Current-induced field reversal and the burnout snapback line

Premises and sign convention

I take a plane n-type drift layer of thickness W. The blocking junction to the p region is at x = 0 and the n/n⁺ interface is at x = W. The n⁺ side is positive, so the electric field vector points towards −x. I write F(x) for its magnitude, F = −E_x. The voltage across the layer is then V = ∫₀ᵂ F dx. The symbol q is the positive elementary charge, ε is the uniform permittivity, and J is the magnitude of the current density, whose conventional direction is −x.

The derivation rests on these premises.

P1. All quantities depend on x alone, and the state is steady.
P2. The donors have uniform density N and are all ionised. The layer is fully depleted: it has no neutral part, and its mobile charge consists of electrons injected at x = 0 and in transit to x = W.
P3. These electrons drift at one saturated speed v. This requires F ≥ Fₛ everywhere in the layer whenever J > 0, where Fₛ > 0 is the field above which I set the speed equal to v.
P4. Up to the onset of avalanche there is no generation or recombination in the layer, and the hole density is zero.
P5. Avalanche starts when the largest field in the layer reaches a fixed value E_c > Fₛ.

An ion strike enters through P2, as the cause of the injected current J. I call the set of points (J, V) at which avalanche starts at x = W the burnout line. Heating is not part of the equations, so the line marks the electrical onset.

Step 1: the electron density

In the steady state without generation, charge conservation gives dJ/dx = 0. The electrons move towards +x at speed v, so the magnitude of their drift current density is J = q n v. Hence

n = J/(q v),   (1)

which is the same at every x. A diffusion term would be proportional to dn/dx. It vanishes for this density, so (1) also satisfies the current equation with diffusion included.

Step 2: the slope of the field

The charge density is q(N − n). Gauss's law reads dE_x/dx = q(N − n)/ε. With F = −E_x the sign changes:

dF/dx = (q/ε)(n − N) = (q/ε)(J/(q v) − N).   (2)

I abbreviate the net negative charge density as

K = J/v − q N,   so that dF/dx = K/ε.   (3)

K does not depend on x, so F is a straight line in x. Three cases follow.

(a) J < q v N. Then K < 0. The field falls from x = 0 to x = W, and its peak is at the blocking junction.
(b) J = q v N. Then K = 0. The electrons compensate the donors and the field is uniform.
(c) J > q v N. Then K > 0. The field rises towards x = W, and its peak is at the n/n⁺ interface.

The reversal is therefore a reversal of the field gradient. The field vector keeps its direction, because F stays positive by P3.

Step 3: the burnout line

In case (c) the largest field is F(W). By P5, avalanche starts when F(W) = E_c. I integrate (3) from x to W:

E_c − F(x) = K(W − x)/ε,

F(x) = E_c − K(W − x)/ε.   (4)

The voltage is the integral of (4). Since ∫₀ᵂ (W − x) dx = W²/2,

V = E_c W − K W²/(2ε).

With K written out, this is the burnout line:

V = E_c W − (q W²/(2ε)) (J/(q v) − N),   J > q v N.   (5)

Its slope is

dV/dJ = −W²/(2 ε v).   (6)

The slope is negative. A larger current makes the field profile steeper while its top stays at E_c, so the area under the profile shrinks. This is the snapback: along the onset condition, the voltage falls as the current rises. The doping N drops out of the slope and shifts the line along the J axis.

Step 4: where the line ends

The smallest field in case (c) is at x = 0. From (4) it is

F(0) = E_c − K W/ε.   (7)

P3 requires F(0) ≥ Fₛ, which means K ≤ ε(E_c − Fₛ)/W. With (3) this becomes J ≤ Jₛ, where

Jₛ = q v N + ε v (E_c − Fₛ)/W.   (8)

At J = Jₛ the field runs linearly from Fₛ to E_c. Its mean is (E_c + Fₛ)/2, so the lower end of the line is at

Vₛ = W(E_c + Fₛ)/2.   (9)

The condition F(0) > 0 would allow a range up to the current obtained by setting Fₛ = 0 in (8). I stop at Jₛ because (1) uses the saturated speed at x = 0 as well. The line (5) thus covers q v N < J ≤ Jₛ, and its voltage falls from the limit E_c W to Vₛ.

Step 5: the other branch and the static limit

For J < q v N the peak is at x = 0, so the onset condition is F(0) = E_c. Integrating (3) from 0 to x gives F(x) = E_c + K x/ε, and hence

V = E_c W + K W²/(2ε) = E_c W − (W²/(2ε))(q N − J/v).   (10)

On this branch V rises with J, because the electrons cancel part of the donor charge. Both branches reach E_c W at J = q v N. Together they read

V = E_c W − (W²/(2ε)) |J/v − q N|.   (11)

At J = 0 this gives the static avalanche voltage

V₀ = E_c W − q N W²/(2ε).   (12)

The smallest field on the branch (10) is F(W) = E_c − (q N − J/v)W/ε, and it is lowest at J = 0. The whole branch therefore respects the floor Fₛ if

q N W/ε ≤ E_c − Fₛ.   (13)

I adopt (13) as a design condition. It also ensures that the layer is fully depleted at J = 0 when the static limit is reached.

Equation (11) is symmetric about J = q v N. The onset voltage therefore returns to V₀ at J = 2 q v N. By (8), this current lies within the range J ≤ Jₛ precisely when (13) holds. Beyond J = 2 q v N the onset voltage is below the static limit: a layer that blocks a given voltage without current can then avalanche at that same voltage.

Step 6: reading the line at a fixed bias

I now hold V at a bias V_B and let J grow. A straight line with slope K/ε and mean V_B/W is

F(x) = V_B/W + (K/ε)(x − W/2).   (14)

Its integral over the layer is V_B, because the second term integrates to zero. The largest field is

F_max = V_B/W + (W/(2ε)) |J/v − q N|.   (15)

For J < q v N a rise in J lowers the peak field. For J > q v N a rise in J raises it, at the rate W/(2 ε v). Setting F_max = E_c on the second branch and solving for J gives the onset current at this bias:

J_B = q v N + (2 ε v/W²)(E_c W − V_B).   (16)

Inserting E_c W = V₀ + q N W²/(2ε) from (12), I get the equivalent form

J_B = 2 q v N + (2 ε v/W²)(V₀ − V_B).   (17)

For a bias below the static limit, V_B < V₀, the onset current therefore exceeds 2 q v N. The result applies if J_B ≤ Jₛ, which by (5) and (9) is the same as V_B ≥ Vₛ.

I also have to check the floor Fₛ on the way from J = 0 to J_B. By (14) the smallest field is V_B/W − (W/(2ε))|J/v − q N|. The absolute value equals q N at J = 0, falls to zero at J = q v N, and then rises to J_B/v − q N, which exceeds q N because J_B > 2 q v N. The smallest field along the whole path thus occurs at J_B, and the condition V_B ≥ Vₛ secures the entire path.

Step 7: holes returned by the avalanche

Past the onset, the avalanche at x = W sends holes back through the layer, and P4 no longer describes the charge. I replace it by three premises. Generation is confined to a plane at x = W, where the field stays at E_c. The holes cross the layer at a saturated speed v_p, while the electrons have speed v. On reaching the p region, the hole current density J_p causes an electron injection J_n = β J_p with constant β > 0. Fₛ is now the floor for both saturated speeds.

Both carrier types carry conventional current towards −x, so J = J_n + J_p. This gives

J_n = β J/(1 + β),   J_p = J/(1 + β).   (18)

The hole density is p = J_p/(q v_p), and it adds positive charge. In Gauss's law n is replaced by n − p, so K becomes

K = J_n/v − J_p/v_p − q N = J (β/v − 1/v_p)/(1 + β) − q N.   (19)

The integration of Step 3 used the fact that K is uniform, and it still is. The line is therefore

V = E_c W − (W²/(2ε)) [J (β/v − 1/v_p)/(1 + β) − q N],   (20)

with slope

dV/dJ = −(W²/(2ε)) (β/v − 1/v_p)/(1 + β).   (21)

A peak at x = W requires K > 0. Since q N > 0, equation (19) then demands β/v > 1/v_p, that is

β > v/v_p.   (22)

Under (22) the slope (21) is negative. If β ≤ v/v_p, then K < 0 at every J ≥ 0, and the assumed peak at x = W contradicts the field equation. Within these premises, a sustained avalanche at the n/n⁺ interface thus implies a falling line. For β → ∞ the hole share of the current vanishes and (20) becomes (5).

Step 8: why the falling line is unstable

I take the limit β → ∞ and connect the layer to a constant source voltage V_S through a series resistance and a series inductance. Multiplied by the conducting area, these are ρ (resistance times area) and ℓ (inductance times area). I assume that J changes slowly compared with the transit time W/v, so that V follows (5) at each instant. The loop equation is

V_S = ρ J + ℓ dJ/dt + V(J).   (23)

Let J* be a steady solution inside the range of the line, and let J = J* + δ. I subtract the steady equation. Because (5) is linear in J, V(J* + δ) − V(J*) = −W² δ/(2 ε v), and therefore

ℓ dδ/dt = (W²/(2 ε v) − ρ) δ.   (24)

The solution is δ(t) = δ(0) exp(s t) with

s = (W²/(2 ε v) − ρ)/ℓ.   (25)

The deviation grows if

ρ < ρ_c = W²/(2 ε v).   (26)

With ρ = 0 this condition is met. A positive deviation then runs to higher current and lower layer voltage until it reaches the end (Jₛ, Vₛ) of the range. A series resistance with ρ > ρ_c makes s negative and holds the operating point on the line.

Numerical illustration: a 10 kV model SiC drift layer

I set the bias to V_B = 10 kV, the thickness to W = 85 µm and the doping to N = 10¹⁵ cm⁻³. The remaining parameters are assumed: relative permittivity 9.7, saturated electron speed v = 2 × 10⁷ cm/s, avalanche field E_c = 2.0 MV/cm and saturation floor Fₛ = 0.20 MV/cm. The results below belong to this model. I use the electron-only onset line (5).

First I check the design condition (13). The static field drop is q N W/ε = 1.59 MV/cm, which is below E_c − Fₛ = 1.80 MV/cm. The condition is met.

The gradient reverses at

q v N = 3200 A/cm².

At this current the onset voltage has its maximum, E_c W = 17 kV. The static limit from (12) is V₀ = 10.26 kV, so the layer blocks the chosen bias at J = 0. The lower end of the burnout line, from (8) and (9), is at Jₛ = 6840 A/cm² and Vₛ = 9.35 kV. The bias lies between Vₛ and V₀, as (17) and its range require.

The onset current at the bias follows from (16):

J_B = 6530 A/cm².

The electron density at onset is J_B/(q v) = 2.04 × 10¹⁵ cm⁻³, or 2.04 times the doping. The field then rises from F(0) = 0.353 MV/cm at the blocking junction to E_c at the n/n⁺ interface. The value at x = 0 is above Fₛ, so the saturated speed applies throughout the layer. As a check, the mean of the two end fields times W gives 10 kV, the bias I started from.

Step 5 gives the onset voltage (11), plotted here against J for W = 85 µm, N = 10¹⁵ cm⁻³ and the assumed parameters above. The voltage rises up to J = q v N and then falls along the burnout line. The bias V_B = 10 kV lies below the curve at J = 0 and meets it only on the falling branch, at J_B = 6530 A/cm².

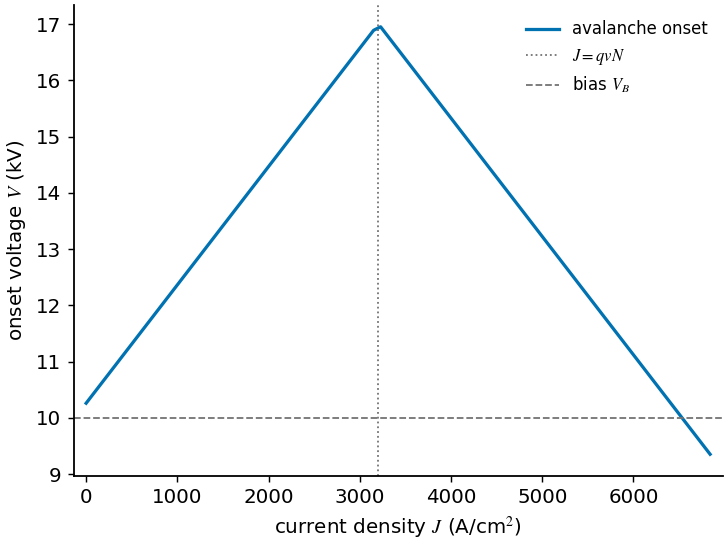

The slope of the line has magnitude ρ_c = 2.10 Ω cm². By (26), a series resistance times area below this value leaves the operating point on the line unstable. At a bias of 10 kV, the model layer therefore reaches avalanche at its n/n⁺ interface when the injected electron current density rises to 6530 A/cm².